\section*{Largest membrane protected by a p--n junction etch stop with a rim contact}

\subsection*{Model and conventions}

I consider an n-type silicon layer on a p-type substrate in a hot KOH bath. The substrate has been etched away over a disc of radius $R$, so that one face of the n layer is wetted there and the layer forms a membrane. A contact feeds the layer along the rim of the disc. The current that passivates the wetted face has to travel sideways through the layer, and the potential falls on the way in. I want the largest area $A=\pi R^2$ for which the centre still reaches the passivation potential.

I write $V$ for the local electrode potential of the n layer, measured against a fixed reference in the bath and counted positive in the anodic direction. The current density $j$ is conventional current per unit wetted area, positive when it leaves the layer for the bath. The position in the plane is $\mathbf x$, and $r=|\mathbf x|$ is the distance from the centre. My premises are these.

\begin{itemize}
\item[P1.] The layer is an ohmic sheet of uniform resistivity $\rho$ and conducting thickness $d$, with one potential across its thickness. Its sheet resistance is $R_s=\rho/d$.
\item[P2.] The whole rim is held at the potential $V_c$, and the bath is an equipotential.
\item[P3.] No current crosses the reverse-biased junction or the dry face of the layer.
\item[P4.] The state is steady, so no charge accumulates in the layer.
\item[P5.] The whole disc draws the passivation peak current density at once: $j=j_p>0$ at every point.
\item[P6.] A point passivates, and the etch stops there, when $V>V_p$, where $V_p$ is the passivation potential. At $V\le V_p$ it goes on etching.
\end{itemize}

I define the potential margin, which I take to be positive, and the local drop by
\begin{equation}
\Delta V=V_c-V_p,\qquad u(\mathbf x)=V_c-V(\mathbf x).
\label{eq:def}
\end{equation}
By P6 a point passivates when $u<\Delta V$. I call the membrane protected when this inequality is met at all its points. The problem is therefore to find the largest value of $u$. I find it first from a differential equation and then by counting the steps of a random walk on a resistor network, and neither route borrows a step from the other.

\subsection*{First route: charge balance in the continuous sheet}

Let $\mathbf K$ be the sheet current, the current per unit length of a line drawn in the layer. Ohm's law with P1 gives
\begin{equation}
\mathbf K=-\frac{1}{R_s}\nabla V .
\label{eq:ohm}
\end{equation}
By P3 and P4, the current that flows sideways into any patch of the sheet equals the current that the patch gives to the bath. The divergence theorem turns this into $\nabla\cdot\mathbf K=-j$. With P5 and P2 I obtain the boundary-value problem
\begin{equation}
\nabla^2V=R_s\,j_p\quad(r<R),\qquad V=V_c\quad(r=R).
\label{eq:poisson}
\end{equation}

Before looking for a symmetric solution I show that there is no second one. The difference $w$ of two smooth solutions obeys $\nabla^2w=0$ and vanishes on the rim. Green's first identity then gives
\begin{equation}
\int_{\rm disc}|\nabla w|^2\,dA=\oint_{\rm rim}w\,\frac{\partial w}{\partial r}\,d\ell-\int_{\rm disc}w\,\nabla^2w\,dA=0 .
\end{equation}
So $w$ is constant, and its rim value makes the constant zero. Any smooth solution that I find is thus the solution.

I try a potential that depends on $r$ alone. Equation~\eqref{eq:poisson} becomes
\begin{equation}
\frac1r\frac{d}{dr}\left(r\frac{dV}{dr}\right)=R_s\,j_p ,
\end{equation}
and one integration gives
\begin{equation}
r\frac{dV}{dr}=\frac{j_pR_s\,r^2}{2}+C .
\end{equation}
To fix $C$ I compute the current that flows inward through the circle of radius $r$. From Eq.~\eqref{eq:ohm} it is
\begin{equation}
I(r)=\frac{2\pi r}{R_s}\frac{dV}{dr}=\pi r^2j_p+\frac{2\pi C}{R_s}.
\label{eq:ring}
\end{equation}
The first term is what the surface inside the circle gives to the bath. The second would persist as the circle shrinks to a point, and so describes a point sink at the centre. There is no such sink in the model, so $C=0$ and $dV/dr=j_pR_sr/2$. The potential rises toward the rim, and the current flows inward, as the sign convention requires. Integrating from $r$ out to the rim, I find
\begin{equation}
u(r)=\int_r^R\frac{j_pR_s\,r'}{2}\,dr'=\frac{j_pR_s}{4}\left(R^2-r^2\right).
\label{eq:profile}
\end{equation}

I check the coefficient with an energy balance. The Joule heat in the sheet, with $|\mathbf K|=j_pr/2$, is
\begin{equation}
\int_0^R R_s\left(\frac{j_pr}{2}\right)^2 2\pi r\,dr=\frac{\pi}{8}\,j_p^2R_sR^4 .
\end{equation}
It must equal the power supplied at the rim less the power carried off through the wetted face. That difference is the integral of $j_p(V_c-V)$ over the disc, and Eq.~\eqref{eq:profile} gives for it
\begin{equation}
\int_0^R j_p\,u(r)\,2\pi r\,dr=\frac{\pi}{8}\,j_p^2R_sR^4 .
\end{equation}
The two agree.

The drop in Eq.~\eqref{eq:profile} decreases with $r$, so it is largest at the centre:
\begin{equation}
u(0)=\frac{j_pR_sR^2}{4}.
\label{eq:centre}
\end{equation}
Under P1--P6 the membrane is therefore protected if and only if $u(0)<\Delta V$, that is, for $R<R_{\max}$ or $A<A_{\max}$, where
\begin{equation}
\boxed{\;R_{\max}=\sqrt{\frac{4\,\Delta V}{j_pR_s}},\qquad A_{\max}=\frac{4\pi\,\Delta V}{j_pR_s}\;}
\label{eq:result}
\end{equation}

\subsection*{Second route: a random walk on a resistor network}

I start again from the premises and represent the layer by a square network of pitch $h$, with one node at the centre. Each link stands for a piece of sheet of length $h$ and width $h$, so its resistance is $R_s$ whatever the pitch. Nodes with $|\mathbf x|<R$ are interior nodes. Each of them stands for a wetted area $h^2$ and gives the current $j(\mathbf x)h^2$ to the bath. All other nodes belong to the contact and have $u=0$. I keep $j$ general for the moment, and I take the sheet to be the limit of this network as $h\to0$.

Let $\boldsymbol\delta$ run over the four vectors $(\pm h,0)$ and $(0,\pm h)$. Kirchhoff's current law at an interior node reads
\begin{equation}
\sum_{\boldsymbol\delta}\frac{V(\mathbf x+\boldsymbol\delta)-V(\mathbf x)}{R_s}=j(\mathbf x)\,h^2 .
\end{equation}
Written for the drop on the network, which I call $u_h$, it becomes
\begin{equation}
u_h(\mathbf x)=\frac{R_sh^2}{4}\,j(\mathbf x)+\frac14\sum_{\boldsymbol\delta}u_h(\mathbf x+\boldsymbol\delta).
\label{eq:node}
\end{equation}
The last term is the mean of $u_h$ over one step taken in a random direction. I therefore introduce a walker that starts at $\mathbf X_0=\mathbf x$ and takes independent steps, each of the four with probability $1/4$, until it first lands on a contact node. There it stays. Its position after $n$ steps is $\mathbf X_n$, the number of steps it needs is $N$, and $\langle\cdots\rangle_{\mathbf x}$ is the mean over walks that start at $\mathbf x$. I set $\chi_n=1$ when $N>n$ and $\chi_n=0$ otherwise, so that $\sum_{n\ge0}\chi_n=N$.

\paragraph{The walk ends.} Choose an integer $m$ with $mh\ge2R$. From any interior node, a run of $m$ steps in one fixed direction reaches the contact, and such a run has probability $4^{-m}$. The probability of surviving $k$ successive blocks of $m$ steps thus obeys
\begin{equation}
\langle\chi_{km}\rangle_{\mathbf x}\le\left(1-4^{-m}\right)^k .
\label{eq:survive}
\end{equation}
This tends to zero as $k$ grows, and summing the geometric series gives $\langle N\rangle_{\mathbf x}\le m\,4^m$. The mean number of steps is finite.

\paragraph{The drop counts the steps.} I substitute Eq.~\eqref{eq:node} into its own right-hand side. A neighbour on the contact contributes nothing, and an interior neighbour contributes its own source term together with the mean over one more step. By induction, after $M$ uses of the equation,
\begin{equation}
u_h(\mathbf x)=\frac{R_sh^2}{4}\sum_{n=0}^{M-1}\bigl\langle j(\mathbf X_n)\chi_n\bigr\rangle_{\mathbf x}+\bigl\langle u_h(\mathbf X_M)\chi_M\bigr\rangle_{\mathbf x}.
\end{equation}
There are finitely many interior nodes, so $u_h$ is bounded, and Eq.~\eqref{eq:survive} sends the last term to zero as $M\to\infty$. What remains is
\begin{equation}
u_h(\mathbf x)=\frac{R_sh^2}{4}\left\langle\sum_{n=0}^{N-1}j(\mathbf X_n)\right\rangle_{\mathbf x}.
\label{eq:path}
\end{equation}
For $j=0$ this gives $u_h=0$. The square linear system~\eqref{eq:node} is therefore nonsingular, and it has one solution for every load. With the uniform load of P5 each step adds the same amount, and
\begin{equation}
u_h(\mathbf x)=\frac{j_pR_sh^2}{4}\,\langle N\rangle_{\mathbf x}.
\label{eq:count}
\end{equation}

\paragraph{The steps follow from the distance covered.} The four step vectors sum to zero and each has length $h$. The cross terms therefore cancel in
\begin{equation}
\frac14\sum_{\boldsymbol\delta}|\mathbf x+\boldsymbol\delta|^2=|\mathbf x|^2+h^2 .
\end{equation}
A walker that is still moving gains $h^2$ in squared distance from the centre on the average at each step, and one that has stopped gains nothing. Hence
\begin{equation}
\bigl\langle|\mathbf X_{n+1}|^2\bigr\rangle_{\mathbf x}-\bigl\langle|\mathbf X_n|^2\bigr\rangle_{\mathbf x}=h^2\langle\chi_n\rangle_{\mathbf x}.
\end{equation}
I sum over all $n\ge0$. The left side telescopes, and since the positions are bounded and the walk ends with probability one, its upper limit is the mean square distance at arrival. The right side sums to $h^2\langle N\rangle_{\mathbf x}$. Thus
\begin{equation}
h^2\langle N\rangle_{\mathbf x}=\bigl\langle|\mathbf X_N|^2\bigr\rangle_{\mathbf x}-|\mathbf x|^2 ,
\label{eq:steps}
\end{equation}
and Eq.~\eqref{eq:count} becomes
\begin{equation}
u_h(\mathbf x)=\frac{j_pR_s}{4}\left(\bigl\langle|\mathbf X_N|^2\bigr\rangle_{\mathbf x}-|\mathbf x|^2\right).
\label{eq:exit}
\end{equation}

\paragraph{The rim fixes the distance.} The arrival node lies on the contact and is one step from an interior node, so $R\le|\mathbf X_N|<R+h$ for every walk. I need no knowledge of where on the rim the walker arrives. Equation~\eqref{eq:exit} gives
\begin{equation}
\frac{j_pR_s}{4}\left(R^2-r^2\right)\le u_h(\mathbf x)<\frac{j_pR_s}{4}\left((R+h)^2-r^2\right).
\label{eq:squeeze}
\end{equation}
The two bounds differ by $j_pR_s(2Rh+h^2)/4$ at every node, and they close on each other as $h\to0$. The limiting drop is largest at $r=0$, where it equals $j_pR_sR^2/4$. Requiring this to be less than $\Delta V$ gives $\pi R^2<4\pi\Delta V/(j_pR_s)$, which is Eq.~\eqref{eq:result} again.

\paragraph{A check by hand.} For $R=5h/2$ the interior nodes fall into five classes under the symmetry of the square, represented in units of $h$ by $(0,0)$, $(1,0)$, $(1,1)$, $(2,0)$ and $(2,1)$. A walker leaves either from the class $(2,0)$ to $(3,0)$, at squared distance $9h^2$, or from the class $(2,1)$ with equal probability to $(3,1)$ or $(2,2)$, at $10h^2$ or $8h^2$. Both exits have the mean $9h^2$. Equation~\eqref{eq:steps} then gives mean step numbers of 9, 8, 7, 5 and 4 for the five classes. By Eqs.~\eqref{eq:node} and~\eqref{eq:count}, each must be one more than the mean over its four neighbours, and each is; at $(2,1)$, for instance, $4=1+(7+5+0+0)/4$. The central value 9 lies between $25/4$ and $49/4$, as Eq.~\eqref{eq:squeeze} demands.

\subsection*{The result in a model bath}

The total current is $I=j_pA$, so Eq.~\eqref{eq:centre} can be written
\begin{equation}
u(0)=\frac{R_s}{4\pi}\,I,\qquad I_{\max}=j_pA_{\max}=\frac{4\pi\,\Delta V}{R_s}.
\label{eq:current}
\end{equation}
The layer and the margin thus set a limiting current that does not depend on the radius or on $j_p$. The bath decides how much area that current covers, and a large peak current means a small membrane.

For a model system I assume $\rho=1~\Omega\,$cm, $d=5~\mu$m and $\Delta V=0.5$~V, and I assume a peak current density $j_p=20$~mA/cm$^2$ at a bath temperature $T_0=360$~K. The model has a sheet resistance of 2000~$\Omega$ per square and a limiting current of 3.14~mA. Its limiting radius is 2.24~mm and its limiting area is 15.7~mm$^2$.

A disc of radius 2~mm has a centre drop of 0.400~V and is protected. A disc of radius 3~mm has a centre drop of 0.900~V and is not. For $R>R_{\max}$, Eq.~\eqref{eq:profile} puts the condition $u<\Delta V$ in the form $r^2>R^2-R_{\max}^2$. Under P5 the passivated part is then an outer ring of area $A_{\max}$, and the larger of my two discs keeps an etching core of radius 2~mm.

The drop $u$ of Eq.~\eqref{eq:profile} is plotted against $r/R$ for these two discs and for the limiting disc of radius 2.24~mm, all with $j_p=20$~mA/cm$^2$ and $R_s=2000~\Omega$ per square. The smaller disc stays below the margin $\Delta V=0.5$~V everywhere, and the limiting disc just reaches it at the centre. The larger disc crosses the margin at $r/R=0.667$ and goes on etching inside that radius.

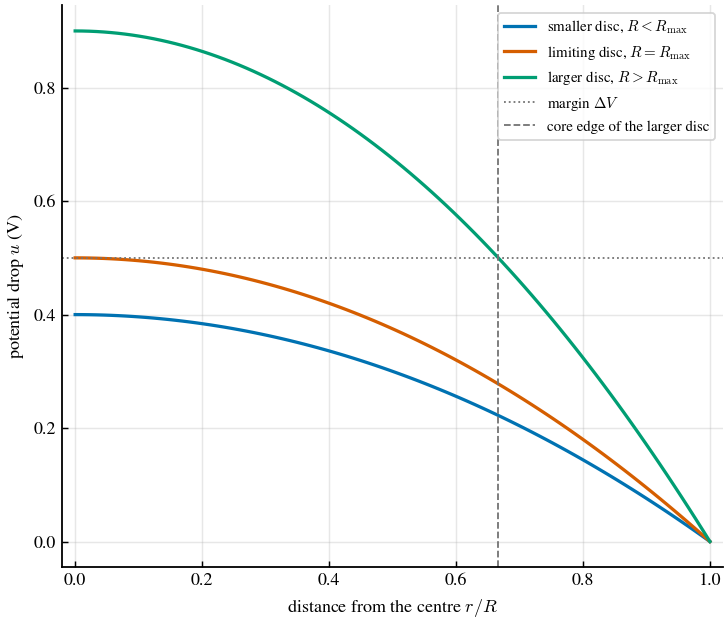

To follow the bath temperature $T$, I assume an Arrhenius law with an assumed activation energy $E_a=0.6$~eV, and I hold $R_s$ and $\Delta V$ fixed. With $k_B$ the Boltzmann constant,
\begin{equation}
j_p(T)=j_p(T_0)\exp\left[-\frac{E_a}{k_B}\left(\frac1T-\frac1{T_0}\right)\right].
\end{equation}
Equation~\eqref{eq:result} then gives these values for the model.

\begin{center}
\begin{tabular}{cccc}
$T$ (K) & $j_p$ (mA/cm$^2$) & $R_{\max}$ (mm) & $A_{\max}$ (mm$^2$)\\
\hline
330 & 3.45 & 5.39 & 91.1\\
345 & 8.63 & 3.40 & 36.4\\
360 & 20 & 2.24 & 15.7
\end{tabular}
\end{center}

From the coolest to the hottest bath the area shrinks by a factor of 5.80. To recover it I would have to raise $\Delta V/R_s$ by the same factor.

\subsection*{What each route assumes}

\paragraph{The first route.} It assumes a continuous sheet with a potential smooth enough for Green's identity, and no point source or sink at the centre. Its reduction to an ordinary differential equation uses the circular symmetry of the rim, the contact, the sheet and the load. The symmetry of the potential is no extra assumption, because uniqueness supplies it.

The ring balance does not need a load or a sheet resistance that is constant along the radius. If both depend on $r$, the same two steps give
\begin{equation}
I(r)=\int_0^r j(r')\,2\pi r'\,dr',\qquad u(r)=\int_r^R\frac{R_s(r')\,I(r')}{2\pi r'}\,dr'.
\label{eq:radial}
\end{equation}
For constant $R_s$, exchanging the order of integration gives
\begin{equation}
u(0)=R_s\int_0^R j(r)\,r\ln\frac{R}{r}\,dr .
\end{equation}
A given current drawn near the centre thus costs more of the margin than the same current drawn near the rim. Under the uniform load, the region $r<R/2$ draws a quarter of the current and causes the fraction $(1+2\ln2)/4=0.597$ of the centre drop.

\paragraph{The second route.} It assumes that the sheet is the fine-pitch limit of the network, and that all links have the same resistance. Equal links make the four steps equally likely, and this is what cancels the cross terms in the mean square distance. The walker is a way of summing Kirchhoff's equations and implies nothing about the motion of the carriers. The route assumes no differentiability and no symmetry of the potential.

The circular outline enters at the last step. Equation~\eqref{eq:exit} therefore holds for any bounded membrane whose whole edge is contacted. Suppose that the membrane contains a disc of radius $R_{\rm in}$ and is contained in a disc of radius $R_{\rm out}$, both centred on the origin. Then $R_{\rm in}\le|\mathbf X_N|<R_{\rm out}+h$, and in the limit
\begin{equation}
u(\mathbf 0)\ge\frac{j_pR_sR_{\rm in}^2}{4},\qquad u(\mathbf x)\le\frac{j_pR_sR_{\rm out}^2}{4}.
\end{equation}
A square of side $L$ has $R_{\rm in}=L/2$ and $R_{\rm out}=L/\sqrt2$. It is protected for $L<\sqrt2\,R_{\max}$ and unprotected for $L\ge2R_{\max}$. In the hottest model bath these sides are 3.16~mm and 4.47~mm.

\paragraph{Both routes: the margin is taken at the rim.} The two derivations share P1--P6, so their agreement checks the mathematics and leaves the premises as premises. In P2, $V_c$ is the potential of the layer at the rim. If a source at potential $V_0$ feeds the rim through a series resistance $R_c$, then $V_c=V_0-IR_c$, and Eq.~\eqref{eq:current} turns the condition for protection into
\begin{equation}
A<\frac{V_0-V_p}{j_p\left(R_c+R_s/4\pi\right)} .
\end{equation}
At a fixed source potential the limiting area is halved when $R_c=R_s/4\pi$, which is 159~$\Omega$ in the model.

\paragraph{Both routes: the load is uniform.} I now replace P5 by the weaker premise $0\le j\le j_p$, which lets the current density depend on the local potential. In any steady state, each term of the sum in Eq.~\eqref{eq:path} is at most $j_p$. The drop is then nowhere larger than under the uniform load, so $A<A_{\max}$ remains sufficient for protection.

To see whether it remains necessary, I take a load that falls on passivation: $j=j_p$ for $V\le V_p$ and $j=fj_p$ for $V>V_p$, with $0\le f<1$. I look for circularly symmetric steady states. By Eq.~\eqref{eq:radial} the potential does not decrease outward, so an etching region is a central disc, whose radius I call $a$. Outside it the inward current is
\begin{equation}
I(r)=\pi j_p\left[fr^2+(1-f)a^2\right].
\end{equation}
The edge of the core lies at $V_p$, so $u(a)=\Delta V$. Equation~\eqref{eq:radial} gives
\begin{equation}
\Delta V=\frac{j_pR_s}{4}\left[f\left(R^2-a^2\right)+2(1-f)\,a^2\ln\frac Ra\right].
\end{equation}
With $s=a^2/R^2$ and the area $A_{\max}$ of Eq.~\eqref{eq:result}, this reads
\begin{equation}
\frac{A_{\max}}{A}=g(s),\qquad g(s)=f(1-s)-(1-f)\,s\ln s .
\end{equation}
The function $g$ is concave, because $g''=-(1-f)/s$, and it runs from $g(0)=f$ to $g(1)=0$. Its derivative $g'=-1-(1-f)\ln s$ vanishes at $s_*=\exp[-1/(1-f)]$, where $g$ takes its maximum
\begin{equation}
g_*=f+(1-f)\exp\left(-\frac{1}{1-f}\right).
\end{equation}
A symmetric steady state with an etching core therefore exists if and only if $A\ge A_{\max}/g_*$. Below that area the fully passivated state is the one symmetric steady state; it exists because its centre drop is $f\,\Delta V A/A_{\max}$ and $f<g_*$.

For $f=0$ the threshold is $\mathrm e\,A_{\max}$, with $\mathrm e$ the base of the natural logarithm. For an assumed $f=0.05$ it is 2.62 times $A_{\max}$, or 41.2~mm$^2$ in the hottest model bath. The disc of radius 3~mm, which fails under P5, has an area of 28.3~mm$^2$ and lies below this threshold. The necessity of $A<A_{\max}$ thus rests on P5.

Conversely, for any $A>A_{\max}$ I can choose $f$ between $A_{\max}/A$ and 1. Then $g_*>f>A_{\max}/A$, and a state with an etching core exists. So $A_{\max}=4\pi\Delta V/(j_pR_s)$ is the threshold of protection under the uniform load, and it is also the largest disc area up to which protection is guaranteed for every load with $0\le j\le j_p$.